Dispersion from the TM0–TE1 anticrossing in a silicon rib

THE QUESTION

A silicon rib waveguide has a core with a thin slab at its foot and the same oxide above and below. The section is symmetric left to right, but the slab removes the up-down mirror plane. At one frequency the TM0 and TE1 modes would have equal propagation constants, and the slab couples them. How does the extra group-velocity dispersion respond when one condition is changed?

  1. The coupling is doubled.
  2. The group-delay difference is raised by a factor 3/2.
  3. The light is detuned from the crossing.
  4. The slab is moved from the foot of the core to its top.
  5. A second, identical slab is added at the top.

Predict the sign and size of each effect before reading the calculation.

CONVENTIONS AND MODEL

Fields vary as exp[i(βz − ωt)]. Both modes carry power towards +z, and the guide is lossless, uniform along z and made of isotropic materials. Ω is the angular frequency measured from the crossing. The second derivative d²β/dω² is called the dispersion.

The bare TM0 and TE1 modes belong to a reference section that has both mirror planes. Their amplitudes a₁ (TM0) and a₂ (TE1) are scaled so that |a₁|² + |a₂|² is the total power. The slab's effect on each mode separately is included in β₁ and β₂. Then

  da₁/dz = i(β₁a₁ + Ka₂)
  da₂/dz = i(K*a₁ + β₂a₂)

The off-diagonal terms are K and K* because the total power is conserved.

Near the crossing, take K as independent of frequency and the mismatch as linear: β₁ − β₂ = D1·Ω. Here D1 = dβ₁/dω − dβ₂/dω is the difference of inverse group velocities, which is the difference of group delays per length. The mean β̄ = (β₁ + β₂)/2 may have any curvature of its own.

The baseline uses an assumed |K| of 20 mm⁻¹ and an assumed D1 of 1.2 ps/mm. The numbers below therefore describe this model rib.

THE RESULT

The eigenvalues of the coupled equations are

  β± = β̄ ± S, with S = √(|K|² + D1²Ω²/4)

At Ω = 0 the two hybrids are split by 2|K|, here 40 mm⁻¹, and each carries equal power in TM0 and TE1.

Differentiating S² twice gives S′² + S·S″ = D1²/4, with S′ = D1²Ω/(4S). Hence

  S″ = D1²|K|²/(4S³)

The upper hybrid (larger β) has the extra dispersion +S″, and the lower hybrid has −S″. Both are added to the curvature of β̄. At the crossing,

  extra dispersion = ±D1²/(4|K|)

which is ±18 ps²/m for the baseline.

A second relation helps with predictions. From far below to far above the crossing, S′ goes from −|D1|/2 to +|D1|/2. The area under S″ is therefore |D1|, whatever the non-zero coupling. Dividing this area by the peak height gives an equivalent width

  W = 4|K|/|D1|

which is 66.7 rad/ps for the baseline.

WHY THE MIRROR PLANE MATTERS

Let x be horizontal and y vertical, with y = 0 at mid-height. The up-down mirror replaces y by −y and reverses the vertical field component.

TM0 has a mainly vertical field that is even in y, so the mirror multiplies the mode by −1. TE1 has a mainly horizontal field that is even in y and odd in x, so the mirror multiplies it by +1. In the amplitudes (a₁, a₂), the mirror is the matrix P = diag(−1, 1).

Reflecting the whole section changes the coupling matrix M into PMP. This leaves β₁ and β₂ alone and turns K into −K. If the section is its own mirror image, K = −K, so K = 0.

The left-right mirror multiplies both modes by +1. It therefore allows the coupling.

CHANGE 1: THE COUPLING IS DOUBLED

The slab asymmetry is strengthened until |K| doubles, with D1 held fixed.

Reasoning: The total change of slope, |D1|, stays the same but is spread over twice the width. The peak must fall to half. The signs stay as they were.

Calculation: D1²/(4·2|K|) gives ±9 ps²/m. The splitting doubles to 80 mm⁻¹. Stronger coupling thus gives weaker extra dispersion at the crossing, over a broader band.

CHANGE 2: THE GROUP-DELAY DIFFERENCE IS RAISED

D1 is multiplied by 3/2, with K held fixed.

Reasoning: The change of slope grows by 3/2, and the width shrinks by the same factor. Both raise the peak, so it grows by 9/4. Reversing the sign of D1 would change nothing, because D1 enters squared.

Calculation: (3D1/2)²/(4|K|) gives ±40.5 ps²/m. The splitting at the crossing does not change.

CHANGE 3: THE LIGHT IS DETUNED

The operating frequency is moved by Ω = 30 rad/ps, with the guide unchanged.

Reasoning: S grows on either side of the crossing, so S″ falls without changing sign. At Ω = W/2 the two terms in S² are equal, and S″ has dropped to 1/(2√2) of its peak. The chosen detuning is smaller than W/2, so the remaining fraction lies between 1/(2√2) and 1.

Calculation: With u = |D1·Ω|/(2|K|) = 0.900,

  S″(Ω)/S″(0) = (1 + u²)^(−3/2) = 0.411

The extra dispersion is ±7.39 ps²/m. A detuning of the same size to the other side gives the same value, since Ω enters squared.

Compared with the baseline, doubling |K| makes the peak of extra dispersion lower and broader, while multiplying D1 by 3/2 makes it taller and narrower. The curves show S″ of the upper hybrid against Ω, with |K| = 20 mm⁻¹ and D1 = 1.2 ps/mm except where one of them is changed; the vertical line marks the detuning of 30 rad/ps. Far from the crossing the order is reversed, and the guide with doubled coupling has the largest extra dispersion of the three.

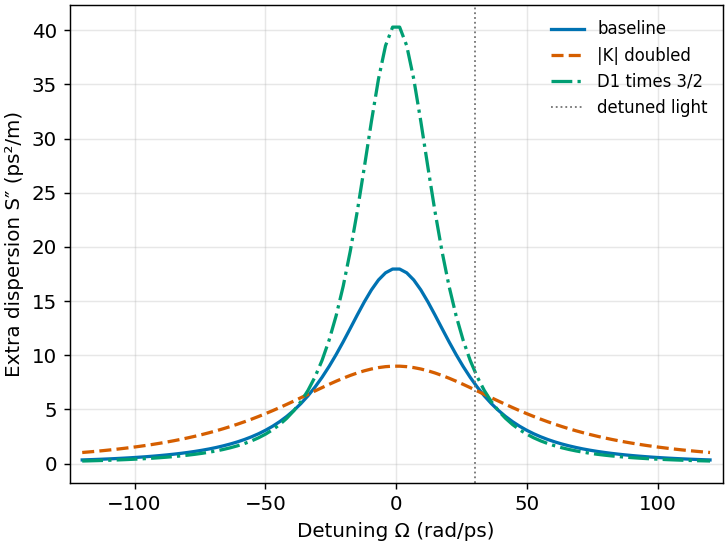

CHANGE 4: THE SLAB IS MOVED TO THE TOP

Reasoning: The new section is the mirror image of the old one. K changes sign, but the eigenvalues contain |K|.

Calculation: The splitting remains 40 mm⁻¹ and the extra dispersion remains ±18 ps²/m. The upper hybrid keeps the plus sign. What changes is the relative phase of TM0 and TE1 within each hybrid, which shifts by π.

CHANGE 5: A SECOND SLAB IS ADDED

Reasoning: With identical slabs at foot and top, the section has an up-down mirror plane, so K = 0. The extra slab may shift the crossing and alter D1, but the parity argument does not depend on their values. The anticrossing becomes a plain crossing.

Calculation: For K = 0 the two modes follow β̄ + D1·Ω/2 and β̄ − D1·Ω/2. The added terms are straight lines, so the extra dispersion is 0.

This seems to clash with D1²/(4|K|), which grows without bound as |K| → 0. The width W shrinks to zero at the same time, and at any fixed Ω ≠ 0 the value of S″ tends to 0. At K = 0 the formula β̄ ± S has a corner at Ω = 0, because it switches from one straight line to the other there. A mode followed by its parity stays on one line and meets no corner.

SUMMARY

Extra dispersion in ps²/m, equivalent width in rad/ps:

Condition | Upper hybrid | Lower hybrid | Width W
Baseline | +18 | −18 | 66.7
1. |K| doubled | +9 | −9 | 133
2. D1 times 3/2 | +40.5 | −40.5 | 44.4
3. Detuned light | +7.39 | −7.39 | 66.7
4. Slab at the top | +18 | −18 | 66.7
5. Slabs at foot and top | no hybrid, 0 | no hybrid, 0 | none